\section{Band-to-band generation rate in a uniform field}

\subsection{Premises and conventions}

The elementary charge is $e>0$, an electron carries charge $-e$, and $F>0$ is the magnitude of a uniform electric field. The $x$ axis points along the force on an electron, which is therefore $+eF$. The generation rate $G$ is the number of electron--hole pairs created per unit volume and unit time. The following premises define the model.

\begin{enumerate}
\item Electrons are independent. One conduction band and one valence band, each twofold degenerate through spin, are retained near a direct gap $E_g$ at $\mathbf k=0$.
\item The bands are isotropic and follow from the four-component Hamiltonian
\begin{equation}
H(\mathbf k)=\gamma k^2+\frac{E_g}{2}\,\beta+\hbar v\,(\alpha_x k_x+\alpha_y k_y+\alpha_z k_z), \label{eq:H}
\end{equation}
where $\beta,\alpha_x,\alpha_y,\alpha_z$ are Hermitian $4\times4$ matrices that anticommute pairwise and have unit square. The real constants $\gamma$ and $v>0$ fix the band curvatures.
\item The form \eqref{eq:H} is used for all $\mathbf k$. Each electron starts in the valence band at $k_x\to-\infty$, where the conduction band is empty.
\item Scattering is absent.
\end{enumerate}

Because the matrices anticommute, the square of the part of $H$ without $\gamma k^2$ is a multiple of the unit matrix. The band energies are therefore
\begin{equation}
E_\pm(\mathbf k)=\gamma k^2\pm\frac12\sqrt{E_g^2+4\hbar^2v^2k^2}. \label{eq:bands}
\end{equation}
Near $k=0$ the separation of the bands is $E_g+2\hbar^2v^2k^2/E_g$ to second order in $k$. Let $m_c$ and $m_v$ be the electron and hole masses at the band edges, both taken positive. The reduced mass is defined by $1/m_r=1/m_c+1/m_v$, so the separation is also $E_g+\hbar^2k^2/(2m_r)$. Comparison gives
\begin{equation}
v=\frac12\sqrt{\frac{E_g}{m_r}}. \label{eq:v}
\end{equation}
The constant $\gamma$ allows $m_c\ne m_v$ and drops out of the separation.

\subsection{Motion in the field}

The force $+eF$ adds the potential energy $-eFx$, so the envelope $\psi$ obeys
\begin{equation}
i\hbar\,\partial_t\psi=\left[H(-i\nabla)-eFx\right]\psi .
\end{equation}
Substitute $\psi=e^{ieFtx/\hbar}\phi$. The time derivative of the phase factor cancels the term $-eFx$, and the gradient of the phase factor shifts $-i\partial_x$ by $eFt/\hbar$. The equation for $\phi$ is then translation invariant. It has solutions $\phi=e^{i\mathbf q\cdot\mathbf r}\chi(t)$ with
\begin{equation}
i\hbar\,\dot\chi=H(\mathbf k(t))\,\chi,\qquad
k_x(t)=q_x+\frac{eFt}{\hbar},\qquad \mathbf k_\perp=\mathbf q_\perp . \label{eq:motion}
\end{equation}
The transverse wavevector $\mathbf k_\perp=(k_y,k_z)$ is conserved, and $k_x$ grows at the rate $eF/\hbar$.

\subsection{Reduction to two levels}

The term $\gamma k^2$ multiplies the unit matrix. It gives all components of $\chi$ a common phase and leaves transition probabilities unchanged. The rest of the Hamiltonian is $\hbar vk_x\alpha_x+M$ with
\begin{equation}
M=\frac{E_g}{2}\beta+\hbar v(\alpha_yk_y+\alpha_zk_z),\qquad
M^2=\frac{\Delta^2}{4},\qquad
\Delta^2=E_g^2+4\hbar^2v^2k_\perp^2 . \label{eq:Delta}
\end{equation}
The matrix $n=2M/\Delta$ is Hermitian, has unit square and anticommutes with $\alpha_x$. It thus maps the eigenspace $\alpha_x=+1$ onto the eigenspace $\alpha_x=-1$ and back, so both are two-dimensional. Let $u_1,u_2$ be an orthonormal basis of the first. In each pair $(u_j,nu_j)$, $\alpha_x$ acts as the Pauli matrix $\sigma_z$ and $n$ acts as $\sigma_x$. These pairs do not depend on $k_x$. The four-component problem therefore splits into two identical blocks,
\begin{equation}
H_2=\hbar vk_x\sigma_z+\frac{\Delta}{2}\sigma_x=\frac{\Delta}{2}\,(s\,\sigma_z+\sigma_x),\qquad s=\frac{2\hbar vk_x}{\Delta}. \label{eq:block}
\end{equation}
The two blocks supply the spin factor 2. From \eqref{eq:motion}, $dt=\Delta\,ds/(2veF)$. With the dimensionless parameter
\begin{equation}
\lambda=\frac{\Delta^2}{2\hbar veF}, \label{eq:lambda}
\end{equation}
the amplitudes $c_1,c_2$ in a block satisfy
\begin{equation}
i\frac{dc_1}{ds}=\frac{\lambda}{2}(s\,c_1+c_2),\qquad
i\frac{dc_2}{ds}=\frac{\lambda}{2}(c_1-s\,c_2). \label{eq:c12}
\end{equation}

\subsection{Transition probability}

Component 1 has the diagonal energy $s\Delta/2$. It is the valence state for $s\to-\infty$ and the conduction state for $s\to+\infty$. The interband transition probability is therefore
\begin{equation}
P=\frac{|c_1(+\infty)|^2}{|c_1(-\infty)|^2}\quad\text{with}\quad c_2(-\infty)=0 .
\end{equation}
The first equation of \eqref{eq:c12} gives $c_2=(2i/\lambda)\,c_1'-s\,c_1$. Inserting this into the second gives
\begin{equation}
c_1''=-\left[\frac{\lambda^2}{4}(1+s^2)+\frac{i\lambda}{2}\right]c_1 . \label{eq:second}
\end{equation}
The parabolic cylinder function $D_\nu(z)$ satisfies $D_\nu''=(z^2/4-\nu-1/2)D_\nu$. With $z^2=i\lambda s^2$ and $\nu=-i\lambda/4$ this becomes \eqref{eq:second}. Choose the solution
\begin{equation}
c_1=D_\nu(z),\qquad z=\sqrt\lambda\,e^{-3\pi i/4}s .
\end{equation}
For $s<0$ the argument of $z$ is $\pi/4$, where $D_\nu\sim z^\nu e^{-z^2/4}$ for large $|z|$. This form makes $c_2$ vanish as $1/|s|$, so the initial condition is met. For $s>0$ the argument of $z$ is $-3\pi/4$, where
\begin{equation}
D_\nu(z)\sim z^\nu e^{-z^2/4}-\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{-i\pi\nu}z^{-\nu-1}e^{z^2/4}. \label{eq:asym}
\end{equation}
The exponentials $e^{\pm z^2/4}$ have unit modulus for real $s$, and the second term falls off as $1/s$. Since $|z^\nu|=e^{\lambda\arg z/4}$,
\begin{equation}
|c_1(-\infty)|=e^{\pi\lambda/16},\qquad |c_1(+\infty)|=e^{-3\pi\lambda/16}.
\end{equation}
The squared ratio is the Landau--Zener probability
\begin{equation}
P=e^{-\pi\lambda/2}. \label{eq:LZ}
\end{equation}

Conservation of probability checks this result. The second term of \eqref{eq:asym}, inserted in $c_2=(2i/\lambda)c_1'-sc_1$, is multiplied by $-2s$ at leading order and leaves a finite $c_2$. Its squared modulus, divided by $|c_1(-\infty)|^2$, is
\begin{equation}
\frac{8\pi\,e^{-\pi\lambda/4}}{\lambda\,|\Gamma(i\lambda/4)|^2}
=2e^{-\pi\lambda/4}\sinh\frac{\pi\lambda}{4}=1-e^{-\pi\lambda/2}, \label{eq:unit}
\end{equation}
where $|\Gamma(iy)|^2=\pi/(y\sinh\pi y)$ was used for real $y>0$. The two final probabilities add to one.

The exponent can also be read as a tunnelling action. Take $\gamma=0$ and let $\varepsilon$ be the electron energy measured from the local midgap. Along the path $d\varepsilon=eF\,dx$. For $|\varepsilon|<\Delta/2$, equation \eqref{eq:bands} gives $k_x=i\kappa$ with $\kappa=\sqrt{\Delta^2/4-\varepsilon^2}/(\hbar v)$. Hence
\begin{equation}
2\int\kappa\,dx=\frac{2}{\hbar veF}\int_{-\Delta/2}^{\Delta/2}\sqrt{\frac{\Delta^2}{4}-\varepsilon^2}\;d\varepsilon
=\frac{\pi\Delta^2}{4\hbar veF}=\frac{\pi\lambda}{2}, \label{eq:wkb}
\end{equation}
because the integral is the area of a half disc of radius $\Delta/2$. The semiclassical factor $\exp(-2\int\kappa\,dx)$ thus equals \eqref{eq:LZ}.

\subsection{Sum over transverse wavevectors}

Periodic boundary conditions for $\phi$ in a volume $\Omega$ give $\Omega/(2\pi)^3$ wavevectors per unit volume of $\mathbf k$ space. During $dt$, the wavevectors that pass a fixed plane of constant $k_x$ fill a slab of thickness $eF\,dt/\hbar$. Each wavevector carries two valence electrons, one in each block. The flux of electrons through the plane, per area $d^2k_\perp$, is therefore $2\Omega eF/[(2\pi)^3\hbar]$. For a plane at $k_x\to+\infty$ a fraction $P$ of these electrons is in the conduction band, and each leaves one hole in the valence band. Division by $\Omega$ gives
\begin{equation}
G=\frac{2}{(2\pi)^3}\,\frac{eF}{\hbar}\int d^2k_\perp\,e^{-\pi\lambda(k_\perp)/2}. \label{eq:Gint}
\end{equation}
Equations \eqref{eq:Delta} and \eqref{eq:lambda} give
\begin{equation}
\lambda(k_\perp)=\lambda_0+\frac{2\hbar v}{eF}\,k_\perp^2,\qquad
\lambda_0=\frac{E_g^2}{2\hbar veF}=\frac{m_r^{1/2}E_g^{3/2}}{\hbar eF}. \label{eq:lam0}
\end{equation}
The transverse integral is Gaussian:
\begin{equation}
\int d^2k_\perp\,\exp\!\left(-\frac{\pi\hbar v}{eF}k_\perp^2\right)=\frac{eF}{\hbar v}. \label{eq:gauss}
\end{equation}
Thus $G=e^2F^2e^{-\pi\lambda_0/2}/(4\pi^3\hbar^2v)$, and \eqref{eq:v} turns this into
\begin{equation}
\boxed{\;G=\frac{e^2F^2m_r^{1/2}}{2\pi^3\hbar^2E_g^{1/2}}
\exp\!\left(-\frac{\pi m_r^{1/2}E_g^{3/2}}{2\hbar eF}\right).\;} \label{eq:G}
\end{equation}

Two consequences follow. The Gaussian weight in \eqref{eq:gauss} gives the generated carriers a mean square transverse wavevector
\begin{equation}
\langle k_\perp^2\rangle=\frac{eF}{\pi\hbar v}. \label{eq:kperp}
\end{equation}
Since $\lambda_0$ is proportional to $1/F$, the logarithmic slope of the rate is
\begin{equation}
\frac{d\ln G}{d\ln F}=2+\frac{\pi\lambda_0}{2}. \label{eq:slope}
\end{equation}

\subsection{Kane's first-order prefactor}

First-order perturbation theory in the interband coupling gives a different prefactor. Set $\cos\theta=s/\sqrt{1+s^2}$ and $\sin\theta=1/\sqrt{1+s^2}$. The eigenvectors of \eqref{eq:block} are
\begin{equation}
|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
|-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\end{equation}
They are real and normalised, so $\langle\pm|\partial_s\pm\rangle=0$. From $d\theta/ds=-1/(1+s^2)$ one finds $\langle+|\partial_s-\rangle=1/[2(1+s^2)]$. The energies differ by $\Delta\sqrt{1+s^2}$, which with $dt=\Delta\,ds/(2veF)$ gives the relative phase $\lambda\int_0^s\sqrt{1+s'^2}\,ds'$. Keeping the valence amplitude at 1 gives, up to a phase factor, the conduction amplitude
\begin{equation}
A(\lambda)=\frac12\int_{-\infty}^{\infty}\frac{ds}{1+s^2}\,
\exp\!\left(i\lambda\int_0^s\!\sqrt{1+s'^2}\,ds'\right)
=\frac12\int_{-\infty}^{\infty}\frac{du}{\cosh u}\,
e^{i\lambda[u/2+\sinh(2u)/4]}, \label{eq:A}
\end{equation}
where $s=\sinh u$.

For $0\le\mathrm{Im}\,u\le\pi/2$ the exponential has modulus at most 1, and $1/\cosh u$ vanishes for $|\mathrm{Re}\,u|\to\infty$. The path may thus be raised to any height below the pole at $u=i\pi/2$. Put $u=i\pi/2+w$ with $\mathrm{Im}\,w=-\delta$ and $0<\delta<\pi/2$. Then
\begin{equation}
A(\lambda)=\frac{e^{-\pi\lambda/4}}{2i}\int\frac{dw}{\sinh w}\,
e^{-i\lambda g(w)},\qquad
g(w)=\frac{\sinh 2w}{4}-\frac w2=\frac{w^3}{3}+O(w^5). \label{eq:shift}
\end{equation}
Choose $\delta=\lambda^{-1/3}$ and $w=\lambda^{-1/3}y$ with $y=x-i$, where $x$ is now the real integration variable. For $\delta\le\pi/4$, the inequalities $\cosh2\xi\ge1+2\xi^2$, $2\delta-\sin2\delta\le(2\delta)^3/6$ and $\sin2\delta\ge4\delta/\pi$ bound the modulus of the exponential by $e^{1/3-2x^2/\pi}$. Also $|\sinh w|\ge\sin\delta\ge2\delta/\pi$, so $\lambda^{-1/3}/|\sinh w|\le\pi/2$. By dominated convergence the limit $\lambda\to\infty$ may be taken under the integral:
\begin{equation}
e^{\pi\lambda/4}A(\lambda)\to\frac{J}{2i},\qquad
J=\int_{\mathrm{Im}\,y=-1}\frac{dy}{y}\,e^{-iy^3/3}. \label{eq:J}
\end{equation}
The path of $J$ may be raised to the real axis with a small half circle below the origin, because the exponential stays bounded in the strip and $1/y$ vanishes at its ends. The half circle gives $i\pi$. On the axis the cosine part is odd and cancels, while the sine part gives
\begin{equation}
-2i\int_0^\infty\frac{\sin(y^3/3)}{y}\,dy=-\frac{2i}{3}\int_0^\infty\frac{\sin t}{t}\,dt=-\frac{i\pi}{3}.
\end{equation}
Hence $J=2\pi i/3$, and for $\lambda\to\infty$
\begin{equation}
A(\lambda)\to\frac{\pi}{3}\,e^{-\pi\lambda/4},\qquad
|A(\lambda)|^2\to\frac{\pi^2}{9}\,e^{-\pi\lambda/2}. \label{eq:first}
\end{equation}

Replace $P$ by $|A|^2$ in \eqref{eq:Gint}. The ratio of the new rate to $G$ is an average of $|A|^2e^{\pi\lambda/2}$ with positive weights over $\lambda\ge\lambda_0$. It therefore tends to $\pi^2/9$ for $\lambda_0\to\infty$. The leading first-order rate is Kane's expression
\begin{equation}
G_{\mathrm K}=\frac{\pi^2}{9}\,G=\frac{e^2F^2m_r^{1/2}}{18\pi\hbar^2E_g^{1/2}}
\exp\!\left(-\frac{\pi m_r^{1/2}E_g^{3/2}}{2\hbar eF}\right). \label{eq:GK}
\end{equation}
The exponent is that of \eqref{eq:G}, and the prefactor is larger by the factor $\pi^2/9=1.10$. This factor comes from keeping the valence amplitude at 1, since \eqref{eq:LZ} solves the same two-level problem without that step.

\subsection{Illustration: the direct gap of germanium}

The compiled room-temperature direct gap of germanium is $E_g=0.8$~eV (Waroquiers 2013). The model is completed by an assumed reduced mass $m_r=0.02\,m_e$, where $m_e$ is the free-electron mass. The field is set to $F=0.05$~V/nm. The rates below belong to this two-band model.

Equation \eqref{eq:v} gives $\hbar v=0.873$~eV\,nm, and \eqref{eq:lam0} gives $\lambda_0=7.33$. The exponent in \eqref{eq:G} is then $-\pi\lambda_0/2=-11.5$. At $\mathbf k_\perp=0$ the forbidden interval of \eqref{eq:wkb} has the length $E_g/(eF)=16.0$~nm. The root mean square transverse wavevector from \eqref{eq:kperp} is $0.135$~nm$^{-1}$. The generation rate is
\begin{equation}
G=350\ \mu\mathrm m^{-3}\,\mathrm{ps}^{-1},
\end{equation}
and the leading first-order expression \eqref{eq:GK} gives $G_{\mathrm K}=383\ \mu\mathrm m^{-3}\,\mathrm{ps}^{-1}$. At this field the logarithmic slope \eqref{eq:slope} is $13.5$.

The sum over transverse wavevectors, which leads to \eqref{eq:G}, is illustrated by plotting $G$ against $F$ at fixed $E_g=0.8$~eV for the assumed reduced mass $m_r=0.02\,m_e$, for half this mass and for twice this mass. The rate rises steeply with the field, and the rise becomes less steep towards high fields. A smaller reduced mass gives a larger rate throughout the plotted range, and the curves lie furthest apart at low fields.

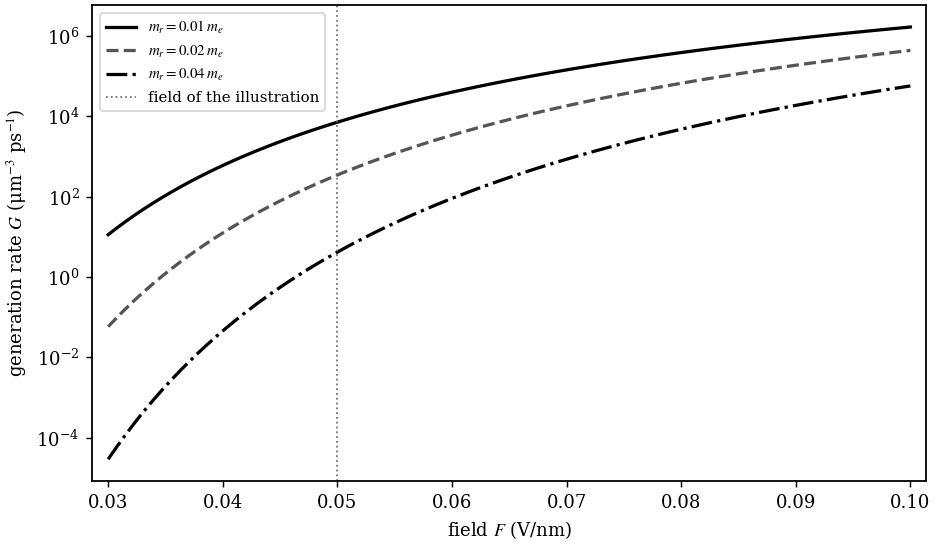

